\section*{The locked carrier when the wafer can turn in its pocket}

In a planetary double-side polisher the wafers lie in circular pockets of toothed carriers, which mesh with a sun gear and a ring gear and run between two plates. For unequal plate speeds, both faces slide equally fast at every point when the carrier is \emph{locked}: its orbit speed and its spin both equal the mean plate speed. This statement assumes that the wafer turns with its carrier. Below we replace that assumption by a torque balance.

\subsection*{Kinematics}

Plates, sun and ring are coaxial. All angular speeds are constant, measured in the machine frame and positive counterclockwise about the upward unit vector $\hat{\mathbf z}$. The sun and ring have pitch radii $r_s$, $r_r$ and speeds $\omega_s$, $\omega_r$. A carrier has pitch radius $r_c=(r_r-r_s)/2$, and its centre lies at distance $R=(r_r+r_s)/2$ from the axis. With orbit speed $\omega_o$ and spin $\omega_c$, rolling at the two meshes requires $\omega_oR-\omega_cr_c=\omega_sr_s$ and $\omega_oR+\omega_cr_c=\omega_rr_r$, so
\begin{equation}
\omega_o=\frac{r_s\omega_s+r_r\omega_r}{r_s+r_r},\qquad
\omega_c=\frac{r_r\omega_r-r_s\omega_s}{r_r-r_s}.
\label{eq:gears}
\end{equation}

Let $\mathbf R$ run from the axis to the carrier centre, $\mathbf e\neq0$ from there to the wafer centre, and $\mathbf s$ from there to a point of the wafer. The wafer centre is at $\mathbf X=\mathbf R+\mathbf e$ and the point at $\mathbf x=\mathbf X+\mathbf s$. The wafer has radius $r_w<d=|\mathbf X|$ and lies wholly between the plates. If it spins at $\omega_w$, the point moves with velocity $\hat{\mathbf z}\times(\omega_o\mathbf R+\omega_c\mathbf e+\omega_w\mathbf s)$.

The upper plate turns at $\omega_m+\Omega$ and the lower at $\omega_m-\Omega$, with $\Omega>0$. Define
\begin{equation}
w=\omega_w-\omega_m,\qquad
\mathbf q_0=(\omega_o-\omega_m)\mathbf R+(\omega_c-\omega_m)\mathbf e,\qquad
\mathbf q=\mathbf q_0+w\mathbf s .
\end{equation}
The sliding velocities against the plates are $\hat{\mathbf z}\times(\mathbf q\mp\Omega\mathbf x)$, where the upper sign belongs to the upper plate. Their magnitudes $V_u$ and $V_l$ obey
\begin{equation}
V_l^2-V_u^2=4\Omega\,\mathbf q\cdot\mathbf x
=4\Omega\left[\mathbf q_0\cdot\mathbf X+(\mathbf q_0+w\mathbf X)\cdot\mathbf s+ws^2\right].
\label{eq:diff}
\end{equation}
This polynomial in $\mathbf s$ vanishes over the whole wafer if and only if
\begin{equation}
w=0\quad\text{and}\quad\mathbf q_0=0 .
\label{eq:cond}
\end{equation}

\subsection*{Where the assumption enters}

A wafer that turns with its carrier has $\omega_w=\omega_c$. Then $w=0$ gives $\omega_c=\omega_m$, and $\mathbf q_0=0$ gives $\omega_o=\omega_m$. By \eqref{eq:gears} this lock means $\omega_s=\omega_r=\omega_m$. The carrier no longer turns relative to its orbit, so each wafer point stays at one plate radius and radial averaging is lost.

Without the assumption, $\mathbf q_0=0$ at all times still demands the lock. If $\omega_c$ differed from $\omega_o$, the vectors $\mathbf R$ and $\mathbf e$ would pass through non-parallel positions, where $\mathbf q_0=0$ forces both speeds to equal $\omega_m$, a contradiction. Hence $\omega_c=\omega_o$, and $\mathbf q_0=(\omega_o-\omega_m)\mathbf X$ vanishes at the lock. The lock thus remains necessary, but the gears no longer enforce $w=0$.

\subsection*{Torque balance on a free wafer}

Keep the carrier locked, so that $d$ is constant and $w$ is the spin of the wafer relative to its pocket. Take a pocket with vanishing clearance and a frictionless wall. Let each plate exert Coulomb friction under uniform pressure: a shear stress opposite to the local sliding, of magnitude $f(1+\varepsilon)$ on the upper face and $f(1-\varepsilon)$ on the lower. The friction asymmetry $\varepsilon$ is our small parameter.

With $\mathbf q_0=0$ and $|w|<\Omega$,
\begin{equation}
\mathbf q\mp\Omega\mathbf x=\mp(\Omega\mp w)(\mathbf s+\mathbf D_{u,l}),\qquad
\mathbf D_{u,l}=\frac{\mathbf X}{1\mp w/\Omega}.
\end{equation}
The stresses on the wafer are therefore $\pm f(1\pm\varepsilon)\,\hat{\mathbf z}\times\mathbf n$, where $\mathbf n$ is the unit vector along $\mathbf s+\mathbf D_{u,l}$. The moment of $\hat{\mathbf z}\times\mathbf n$ about the wafer centre is $\mathbf s\cdot\mathbf n$, so the torque is
\begin{equation}
T=f(1+\varepsilon)J(D_u)-f(1-\varepsilon)J(D_l),\qquad
J(D)=\int_{s<r_w}\frac{\mathbf s\cdot(\mathbf s+\mathbf D)}{|\mathbf s+\mathbf D|}\,dA .
\label{eq:torque}
\end{equation}

Let $\langle\cdot\rangle$ denote the average over the direction of $\mathbf s$. Expanding for $s<D$ gives
\begin{equation}
\langle|\mathbf s+\mathbf D|\rangle=D+\frac{s^2}{4D}+\frac{s^4}{64D^3}+\dots
\label{eq:mean}
\end{equation}
Applying $s\,\partial/\partial s$ turns $|\mathbf s+\mathbf D|$ into $\mathbf s\cdot\mathbf n$, and integrating over the wafer then yields $J$:
\begin{equation}
\langle\mathbf s\cdot\mathbf n\rangle=\frac{s^2}{2D}+\frac{s^4}{16D^3}+\dots,\qquad
J(D)=\frac{\pi r_w^4}{4D}\left(1+\frac{r_w^2}{12D^2}+\dots\right).
\label{eq:J}
\end{equation}

To first order in $\varepsilon$ and $w/\Omega$ we have $D_{u,l}=d(1\pm w/\Omega)$ and
\begin{equation}
T=2f\left[\varepsilon J(d)+\frac{w}{\Omega}\,d\,J'(d)\right].
\end{equation}
Since $J'(d)<0$, the torque falls as $w$ rises, and the spin settles stably where $T=0$:
\begin{equation}
w=K\varepsilon\Omega,\qquad
K=-\frac{J(d)}{d\,J'(d)}=1-\frac{r_w^2}{6d^2}+\dots
\label{eq:spin}
\end{equation}
With both rotations measured relative to the carrier, the wafer turns in the same sense as the plate with the larger friction. The torque \eqref{eq:torque} changes sign when $\varepsilon$ and $w$ both do, so the next term in $w$ is of order $\varepsilon^3$. For $\varepsilon=0$ the free wafer rests in its pocket and equal sliding survives.

\subsection*{The first correction to equal sliding}

To first order $V_u+V_l=2\Omega|\mathbf x|$. Dividing \eqref{eq:diff} by this sum gives the mismatch
\begin{equation}
M=V_l-V_u=2\varepsilon K\Omega\,\frac{\mathbf s\cdot\mathbf x}{|\mathbf x|}.
\label{eq:M}
\end{equation}
Its magnitude peaks at $2|w|r_w$, with opposite signs at the rim points nearest to and farthest from the axis. At the nearest point it is the fraction $2|\varepsilon|Kr_w/(d-r_w)$ of the mean speed of the two faces.

A material point circles the wafer centre in the time $2\pi/|w|$. Averaging \eqref{eq:M} over that turn with \eqref{eq:J} leaves
\begin{equation}
\langle M\rangle=K\varepsilon\Omega\,\frac{s^2}{d}\left(1+\frac{s^2}{8d^2}+\dots\right).
\label{eq:Mbar}
\end{equation}
On average the face with the smaller friction slides faster, increasingly so toward the rim.

The turning also restores some radial averaging, because the point sweeps the plate radii from $d-s$ to $d+s$. On a held wafer the sliding speed spreads over the fraction $2r_w/d$ of its central value $\Omega d$. On a turning wafer, averaged over whole turns, \eqref{eq:mean} reduces this spread to $r_w^2/(4d^2)$ at leading order.

\subsection*{When the pocket wall holds the wafer}

Now give the wall a Coulomb coefficient $\mu=\tan\varphi$ and let it touch the rim at one point. At $w=0$ the plates exert a torque of magnitude $2f|\varepsilon|J(d)$ and a force of magnitude $2f|\varepsilon|G$, where $G=|\int\mathbf n\,dA|$. Integrating \eqref{eq:mean} over the wafer and differentiating with respect to $D$ gives $G=\pi r_w^2[1-r_w^2/(8d^2)+\dots]$.

Assume that the centripetal force on the wafer, of mass $m_w$, is small against this force: $m_w\omega_m^2d\ll2f|\varepsilon|G$. For $\omega_m=0$ the centripetal force vanishes. The wall's reaction then balances the force of the plates and leans at most $\varphi$ from the normal, so its lever arm is at most $r_w\sin\varphi$. For $\varepsilon\neq0$ the wall can therefore hold the wafer if and only if $\mu\ge\mu_c=\tan\varphi_c$, where
\begin{equation}
\sin\varphi_c=\frac{J(d)}{r_wG}=\frac{r_w}{4d}\left(1+\frac{5r_w^2}{24d^2}+\dots\right).
\label{eq:wall}
\end{equation}
Under this assumption, both $f$ and $\varepsilon$ cancel from the threshold.

\subsection*{Size for 150 mm silicon wafers with a fixed ring gear}

With $\omega_r=0$ the lock requires $\omega_s=\omega_m=0$: the carriers stand still and the plates counter-rotate at $\pm\Omega$. We assume a model machine with $r_s$ = 200 mm, $r_r$ = 600 mm, $e$ = 100 mm, $\Omega$ = 3 rad/s and $\varepsilon$ = 0.05. The numbers are this model's; the silicon wafer enters through its diameter. Depending on how the carrier stands, $d$ lies between $R-e$ and $R+e$. The table gives both extremes, with a frictionless wall for the turning wafer.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $d=R-e$ & $d=R+e$ \\
\hline
$d$ (mm) & 300 & 500 \\
$K$ & 0.990 & 0.996 \\
Spin $w$ (rad/s) & 0.148 & 0.149 \\
Time per turn (s) & 42.3 & 42.0 \\
Peak mismatch $2wr_w$ (mm/s) & 22.3 & 22.4 \\
Relative mismatch, nearest rim point (\%) & 3.3 & 1.8 \\
$\langle M\rangle$ at the rim (mm/s) & 2.80 & 1.69 \\
Speed spread, held wafer (\%) & 50 & 30 \\
Speed spread, turning wafer (\%) & 1.6 & 0.56 \\
Wall threshold $\mu_c$ & 0.063 & 0.038 \\
\hline
\end{tabular}
\end{center}

At both positions the zero of the unexpanded torque \eqref{eq:torque}, integrated numerically, lies within 0.1\,\% of the spin \eqref{eq:spin}.

In this model a wall coefficient above the larger threshold, about 0.063, holds the wafer at any pocket position, and the lock then gives equal sliding. With a frictionless wall the two faces differ in speed by up to 3.3\,\% at a given instant. Averaged over a turn, they differ at the rim by between 0.11\,\% and 0.31\,\% of the central speed $\Omega d$.

Averaging the mismatch \eqref{eq:M} over a turn removes most of it, as the figure shows for a rim point that starts farthest from the axis at $t=0$, with a frictionless wall, $\varepsilon$ = 0.05 and $\Omega$ = 3 rad/s. At both pocket positions $M$ swings between $\pm2wr_w$, about 22 mm/s in magnitude, but it is positive for somewhat more than half of the turn. The remaining mean \eqref{eq:Mbar} is 2.80 mm/s at $d=R-e$ and 1.69 mm/s at $d=R+e$.

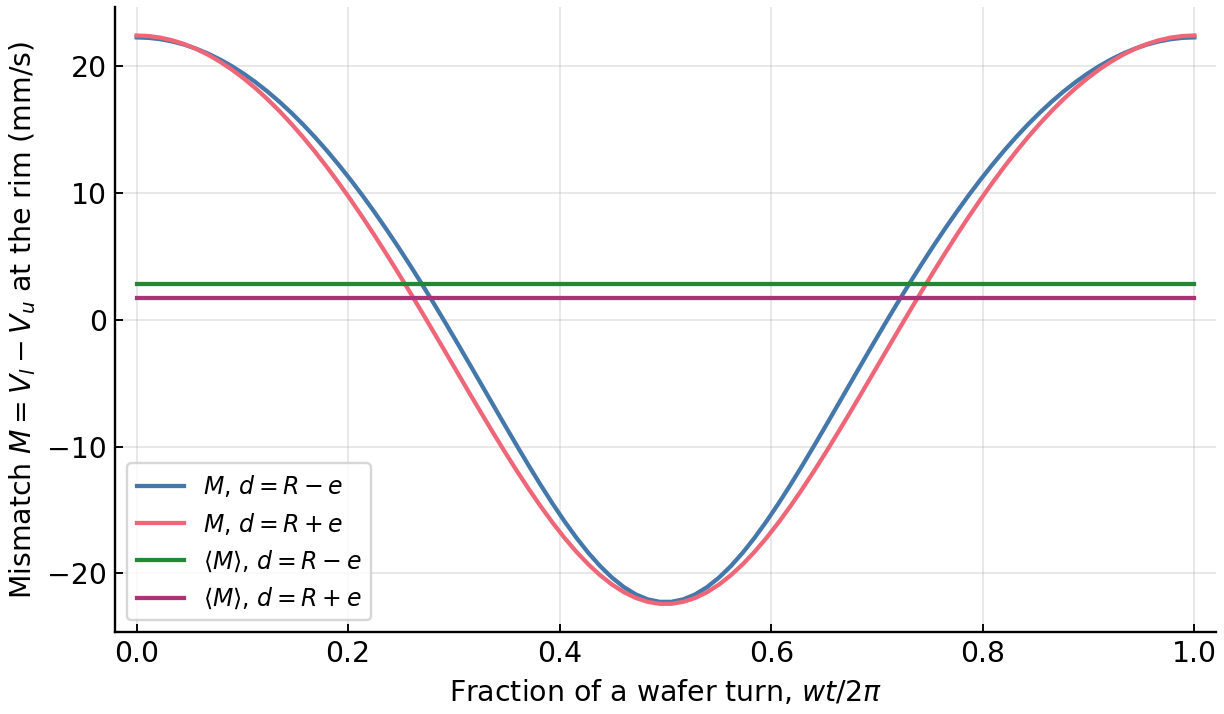

